Noise margin required by array size and lifetime
Margin comments

1. Beside "margin M".
Let v(t) be the noise voltage on a storage node, measured from its stored level and counted positive towards the disturbing side. The event counted here is an upward passage of v through M. The noise is stationary and Gaussian, with zero mean and rms value s. Spectra are two-sided in the angular frequency ω, so that

⟨v²⟩ = (1/2π) ∫ S(ω) dω, over all ω.

The model array has N = 10⁹ identical cells, one counted node per cell, a node capacitance C = 5 × 10⁻¹⁷ F, a temperature T = 300 K and a lifetime Y = 3 × 10⁸ s. Two time constants are assumed for the node: t₁ = 4 ps and t₂ = 0.25 ps. The rms value is s = √(kT/C) = 9.10 mV, with k the Boltzmann constant; comment 6 derives it.

2. Beside "the node is an RC filter". WRONG ATTEMPT: its answer is false.
Keep the slower pole alone. The node then obeys t₁ dv/dt + v = e(t), with white noise e, and

(W1) S(ω) = 2s²t₁/(1 + ω²t₁²).

Write u = dv/dt = (e − v)/t₁. Since e has zero mean, drop it from the slope:

(W2) ⟨u²⟩ = s²/t₁².

Rice's formula for the rate of upward crossings, ν = (rms slope)/(2πs) · exp(−M²/(2s²)), then gives

(W3) ν = exp(−M²/(2s²))/(2πt₁).

Setting NYν = 1 yields

(W4) M = s √(2 ln[NY/(2πt₁)]) = 103.5 mV. (Wrong.)

3. Beside "the rate is finite". The symptom.
Compute the slope from the spectrum (W1) instead of from (W2). Cut the spectrum off at |ω| = Ω and put x = Ωt₁. Then

⟨v²⟩ = (2s²/π) arctan x,
⟨u²⟩ = (2s²/(πt₁²)) (x − arctan x).

Both are finite, so Rice's formula applies to the cut-off noise. Its prefactor is

f(x)/(2πt₁), with f(x) = √(x/arctan x − 1).

Line (W3) claims f = 1. The spectrum gives

x = 10: f = 2.41
x = 100: f = 7.94
x = 1000: f = 25.2

For large x, f grows as √(2x/π), while ⟨v²⟩ tends to s² and the exponential tends to the positive value exp(−M²/(2s²)). The crossing rate therefore grows without bound as the cut-off is removed. A spectrum with one pole has no finite crossing rate, and (W3) cannot follow from (W1).

4. Beside "drop e from the slope". The faulty line.
The fault is (W2). A zero mean of e does not make its mean square zero, and it is the mean square that enters ⟨u²⟩. For white e the spectrum is constant, so ⟨e²⟩ = (1/2π) ∫ 2s²t₁ dω diverges. No other finite value can replace s²/t₁² while (W1) stands, because ω²S(ω) tends to the constant 2s²/t₁ at high frequency. The mend has to begin at the spectrum: it needs the second pole.

5. Beside "by Rice's formula".
The formula needs a finite ⟨u²⟩, written q² below. Stationarity gives 0 = d⟨v²⟩/dt = 2⟨vu⟩. At one instant v and u are thus uncorrelated and, being jointly Gaussian, independent. A node with slope u > 0 crosses M upwards within a short time dt if v lies between M − u dt and M. Hence

ν = p(M) ∫₀^∞ u p(u) du
= [exp(−M²/(2s²))/(s√(2π))] · [q/√(2π)]
= (q/(2πs)) exp(−M²/(2s²)).

The integral over positive slopes makes the rate one-sided. If downward passages through −M count as well, symmetry doubles the rate.

6. Beside "two poles". The mended spectrum.
A circuit that has both poles and is in thermal equilibrium is C charged through a resistance R in series with an inductance L. With the classical thermal voltage e of R as the source,

LC d²v/dt² + RC dv/dt + v = e, with S_e = 2kTR.

Define t₁ + t₂ = RC and t₁t₂ = LC. The time constants are real when R²C ≥ 4L, and

S(ω) = 2kTR/[(1 + ω²t₁²)(1 + ω²t₂²)].

Two integrals are needed. For t₁ ≠ t₂, partial fractions give

1/[(1 + ω²t₁²)(1 + ω²t₂²)] = [t₁²/(1 + ω²t₁²) − t₂²/(1 + ω²t₂²)]/(t₁² − t₂²),

ω²/[(1 + ω²t₁²)(1 + ω²t₂²)] = [1/(1 + ω²t₂²) − 1/(1 + ω²t₁²)]/(t₁² − t₂²).

With ∫ dω/(1 + ω²t²) = π/t over all ω, the first integrates to π/(t₁ + t₂) and the second to π/[t₁t₂(t₁ + t₂)]. Equal time constants follow by continuity. Therefore

s² = kTR/(t₁ + t₂) = kT/C,
q² = (1/2π) ∫ ω²S(ω) dω = s²/(t₁t₂).

The second pole leaves the variance at kT/C and makes the slope finite. As t₂ → 0 at fixed s and t₁, q diverges, in agreement with comment 3.

7. Beside "hence the required margin". The mended result.
Inserting q/s = 1/√(t₁t₂) into Rice's formula gives

ν = exp(−M²/(2s²))/(2π√(t₁t₂)).

Expected values add whether or not the cells are independent, so the array expects NYν crossings during Y. Write A = NY/(2π√(t₁t₂)). For A > 1 and M > 0, the condition NYν < 1 reads exp(M²/(2s²)) > A, or

M > s √(2 ln A) = s √(2 ln[NY/(2π√(t₁t₂))]).

For the model array the bound is 104.6 mV, which is 11.5 times s.

8. Beside "fewer than one".
At the bound the array still expects one crossing. To expect at most ε crossings, replace A by A/ε:

M ≥ s √(2 ln(A/ε)).

By Markov's inequality the probability of one or more crossings is then at most ε. For ε = 0.01 the margin becomes 108.2 mV.

9. Beside the number in (W4). The size of the error.
Call the wrong margin M_w and the mended bound M₀. Subtracting their squares gives

M₀² − M_w² = s² ln(t₁/t₂).

For t₂ < t₁ the wrong margin is too small. In the model array with 5 × 10⁻¹⁷ F nodes it falls short by 1.1 mV, or 1.1 percent of M₀. The error in the count follows by putting M_w into the mended rate:

NYν(M_w) = [NY/(2π√(t₁t₂))] · [2πt₁/(NY)] = √(t₁/t₂).

The array designed to (W4) thus expects 4.0 crossings in its lifetime, where the wrong attempt promised one. At fixed t₁ and t₂ this factor depends on neither N, Y nor C; the shortfall in millivolts depends on all three.

The plot below shows the expected number of crossings NYν against the margin M, from the mended rate and from (W3), for the model array with N = 10⁹, Y = 3 × 10⁸ s, C = 5 × 10⁻¹⁷ F, T = 300 K, t₁ = 4 ps and t₂ = 0.25 ps. At M_w the wrong curve passes through one crossing while the mended curve still stands at 4.0; the mended curve comes down to one only at M₀. On the logarithmic scale the two curves keep the same vertical distance at every margin, the factor √(t₁/t₂).

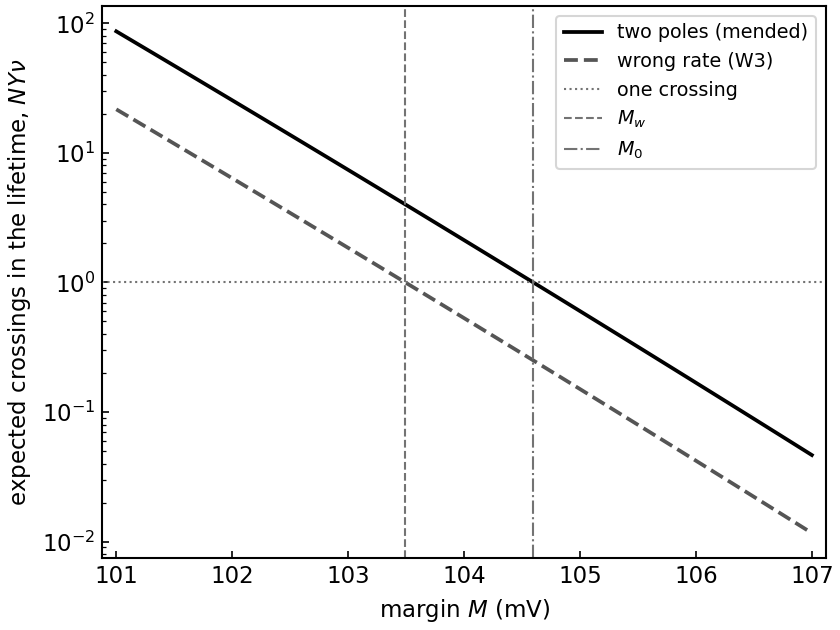

